# The second breakdown spot: a three-state model of multiple failures

A large HfO$_2$ capacitor is held at constant voltage, and images taken during the stress show how many breakdown spots it has. Let $F_k(t)$ be the probability that at least $k$ spots have appeared by time $t$. The case $k=1$ is the ordinary time-to-breakdown distribution. The case $k=2$ is the smallest one that contains a later event, and three states are enough to solve it.

## Premises and conventions

The model rests on four premises:

1. Spots appear one at a time, and each one stays visible.
2. The voltage across the film is the same before and after a spot forms.
3. The rate at which new spots appear depends on time but not on the number or position of the spots already present. This is what "uncorrelated" means here.
4. The first spot follows a Weibull law, $F_1=1-e^{-x}$, with

$$x(t)=\left(\frac{t}{\eta}\right)^{\beta}.$$

Here $\beta>0$ is the Weibull slope of the first spot and $\eta$ is its characteristic time for the whole capacitor, so that $F_1(\eta)=1-1/e$.

The rate of new spots is then $dx/dt=\beta x/t$. Using $x$ as the clock turns this into a rate of one spot per unit of $x$, which removes $\beta$ and $\eta$ from the counting problem.

For numbers, take a model capacitor with assumed parameters $\beta=$ 1.4 and $\eta=$ 500 s. An image is taken at $t=$ 100 s, where $x=$ 0.105.

## The three-state model

Sort the capacitors into three classes: no spot, one spot, and two or more spots. Their probabilities are $p_0$, $p_1$ and $p_{2+}$. A capacitor moves from the first class to the second, and from the second to the third, at unit rate in $x$. The third class collects everything that reaches it:

$$\frac{d}{dx}\begin{pmatrix}p_0\\p_1\\p_{2+}\end{pmatrix}=
\begin{pmatrix}-1&0&0\\1&-1&0\\0&1&0\end{pmatrix}
\begin{pmatrix}p_0\\p_1\\p_{2+}\end{pmatrix}.$$

All capacitors start without a spot, so $p_0(0)=1$.

**First row.** $p_0'=-p_0$ gives $p_0=e^{-x}$.

**Second row.** Multiply $p_1'+p_1=p_0$ by $e^x$. The left side becomes $(e^xp_1)'$ and the right side becomes 1. With $p_1(0)=0$ this gives $p_1=xe^{-x}$.

**Third row.** The probabilities add up to one, so

$$F_2=p_{2+}=1-(1+x)e^{-x}.$$

At the time of the image, the three classes have these probabilities:

| Class | Formula | Probability |
|---|---|---|
| no spot | $e^{-x}$ | 0.900 |
| one spot | $xe^{-x}$ | 0.0946 |
| two or more spots | $1-(1+x)e^{-x}$ | 0.00515 |

## A check that needs neither $\beta$ nor $\eta$

Since $x=-\ln(1-F_1)$, the clock can be eliminated:

$$F_2=F_1+(1-F_1)\ln(1-F_1).$$

The probability of at least one spot therefore fixes the probability of at least two. In the example, $F_1=$ 0.0997 requires $F_2=$ 0.00515, in agreement with the table. If the true probabilities of a population of capacitors violate this relation, at least one premise does not hold for it.

## Early times: the slope doubles

For small $x$, the expansion $e^{-x}=1-x+x^2/2-\dots$ gives

$$F_2\simeq\frac{x^2}{2}=\frac12\left(\frac{t}{\eta}\right)^{2\beta}.$$

In the example this form gives 0.00552, against 0.00515 from the full expression.

On a Weibull plot the vertical coordinate is $\ln[-\ln(1-F)]$ and the horizontal coordinate is $\ln t$. Define the local slope for the $k$-th spot as

$$m_k=\frac{d\ln[-\ln(1-F_k)]}{d\ln t}.$$

For the second spot, $-\ln(1-F_2)=x-\ln(1+x)$. Its derivative with respect to $x$ is $x/(1+x)$, and $d/d\ln t=\beta x\,d/dx$. Hence

$$m_2=\beta\,\frac{x^2}{(1+x)\,[x-\ln(1+x)]}.$$

The two ends of the plot follow from this formula:

- As $x\to0$, $x-\ln(1+x)\simeq x^2/2$, so $m_2\to2\beta$.
- As $x\to\infty$, the logarithm is small compared with $x$, so $m_2\to\beta$.

The second-spot distribution is therefore curved on a Weibull plot, and the doubled slope belongs to its low-percentile end. In the example, $2\beta=$ 2.80. At the time of the image the local slope is 2.71. At the level $F_2=1-1/e$, which is reached at $x=$ 2.15, it is 2.05. Reading that tangent as $2\beta$ would give $\beta=$ 1.02, which is smaller than the assumed value of 1.4.

How far up the Weibull plot does the doubled slope of the second spot last? The plot shows the first two spots for $\beta=$ 1.4 and $\eta=$ 500 s, with the early form $\ln(x^2/2)$ as a straight line of slope $2\beta$. The second-spot curve follows this line at low percentiles, has visibly bent below it at the level $F_2=1-1/e$, and then approaches the line of the first spot.

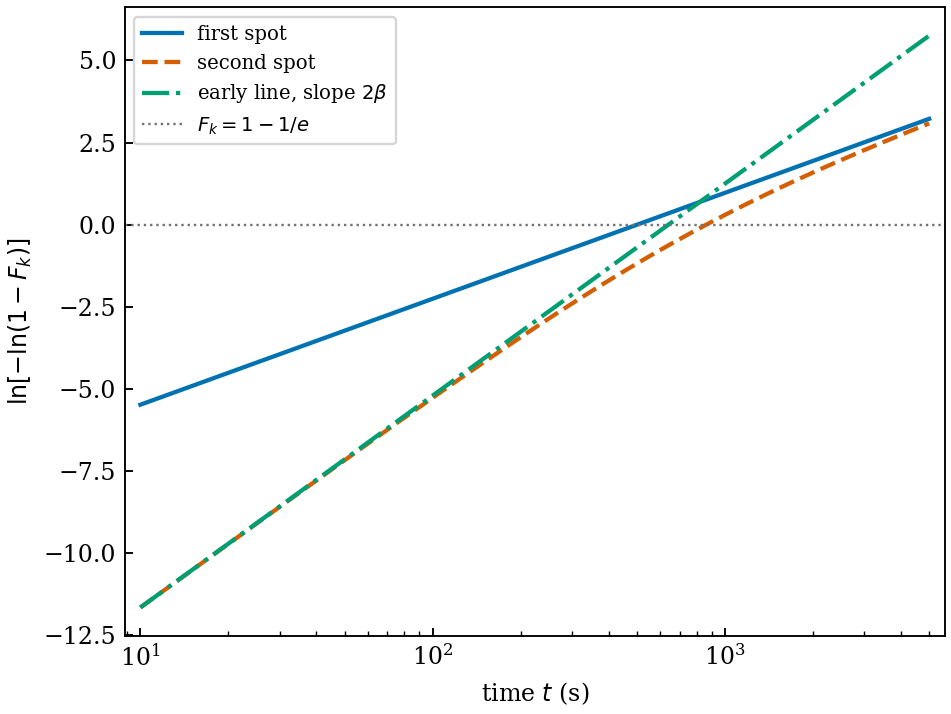

## The mean time to the second spot

The probability density of the second-spot time is

$$f_2(t)=\frac{dF_2}{dx}\frac{dx}{dt}=xe^{-x}\,\frac{\beta x}{t}.$$

With $t=\eta x^{1/\beta}$, the mean becomes a gamma function:

$$\langle t_2\rangle=\eta\int_0^\infty x^{1+1/\beta}e^{-x}\,dx=\eta\,\Gamma\!\left(2+\frac1\beta\right).$$

The same integral for the first spot gives $\langle t_1\rangle=\eta\,\Gamma(1+1/\beta)$. Because $\Gamma(z+1)=z\Gamma(z)$,

$$\frac{\langle t_2\rangle}{\langle t_1\rangle}=1+\frac1\beta.$$

For the model capacitor the ratio is 1.71.

## Comparison with the general statement

To follow the $k$-th spot, lengthen the chain to the states $0,1,\dots,k-1$ and a last state "$k$ or more". Every intermediate state obeys $(e^xp_j)'=e^xp_{j-1}$. Repeated integration gives the Poisson probabilities $p_j=x^je^{-x}/j!$, and therefore

$$F_k=1-e^{-x}\sum_{j=0}^{k-1}\frac{x^j}{j!}.$$

When this is differentiated, neighbouring terms cancel and one remains:

$$\frac{dF_k}{dx}=\frac{x^{k-1}e^{-x}}{(k-1)!}.$$

So $x$ at the $k$-th spot has a gamma distribution, and the time has a generalised gamma distribution:

$$f_k(t)=\frac{\beta}{\eta\,(k-1)!}\left(\frac t\eta\right)^{k\beta-1}e^{-(t/\eta)^\beta},\qquad
\langle t_k\rangle=\eta\,\frac{\Gamma(k+1/\beta)}{\Gamma(k)}.$$

The low-percentile form comes with bounds. Between 0 and $x$, the exponential in $dF_k/dx$ lies between $e^{-x}$ and 1, so integration gives

$$e^{-x}\frac{x^k}{k!}\le F_k\le\frac{x^k}{k!}.$$

Both bounds merge as $x\to0$. There $-\ln(1-F_k)\simeq F_k\simeq x^k/k!$, and the Weibull slope tends to $k\beta$.

Setting $k=2$ returns each result of the three-state model: the distribution $1-(1+x)e^{-x}$, the mean $\eta\,\Gamma(2+1/\beta)$, the early form $x^2/2$ and the early slope $2\beta$. For the model capacitor the first three spots compare as follows:

| $k$ | $F_k$ at the image | $x^k/k!$ | $\langle t_k\rangle$ (s) | slope as $x\to0$ |
|---|---|---|---|---|
| 1 | 0.0997 | 0.105 | 456 | 1.4 |
| 2 | 0.00515 | 0.00552 | 781 | 2.80 |
| 3 | 1.79 × 10⁻⁴ | 1.93 × 10⁻⁴ | 1060 | 4.20 |

## Using the result: a percentile for the second spot

Suppose that a capacitor counts as failed at its second spot, and that the permitted failure probability is $p=$ 0.01. The limit on $x$ solves $(1+x)e^{-x}=1-p$, which gives $x=$ 0.149 and a time of 128 s. With failure at the first spot, the limit is $x=-\ln(1-p)$ and the time is 18.7 s. The permitted time is longer by a factor of 6.85.

A closed estimate follows from the upper bound $F_2\le x^2/2$. Choosing $x=\sqrt{2p}$ keeps $F_2$ at or below $p$, and gives

$$t=\eta\,(2p)^{1/(2\beta)}.$$

This evaluates to 124 s. It is shorter than the full solution and thus on the safe side within the model.

## What a coarse image does to the count

Suppose now that the spots fall independently and uniformly over the area, and that the image has $N$ equal pixels. A pixel shows whether it contains a spot, but not how many. By the splitting property of a Poisson process, the pixels have independent counts with mean $x/N$. The probability of at least two marked pixels is one minus the probabilities of zero and one marked pixel:

$$F_2^{(N)}=1-e^{-x}\left[1+N\left(e^{x/N}-1\right)\right].$$

The smallest case is $N=2$, where both halves of the capacitor must be marked:

$$F_2^{(2)}=\left(1-e^{-x/2}\right)^2.$$

At the time of the image this equals 0.00262, which is 0.509 of the true $F_2$. For general $N$, expansion at small $x$ gives

$$F_2^{(N)}\simeq\left(1-\frac1N\right)\frac{x^2}{2}.$$

For $N\ge2$ the early slope remains $2\beta$, while a fraction $1/N$ of the early second events is lost because both spots share a pixel. As $N\to\infty$, $N(e^{x/N}-1)\to x$ and the three-state result returns. Coarse pixels thus lower the early part of the Weibull plot without changing its limiting slope.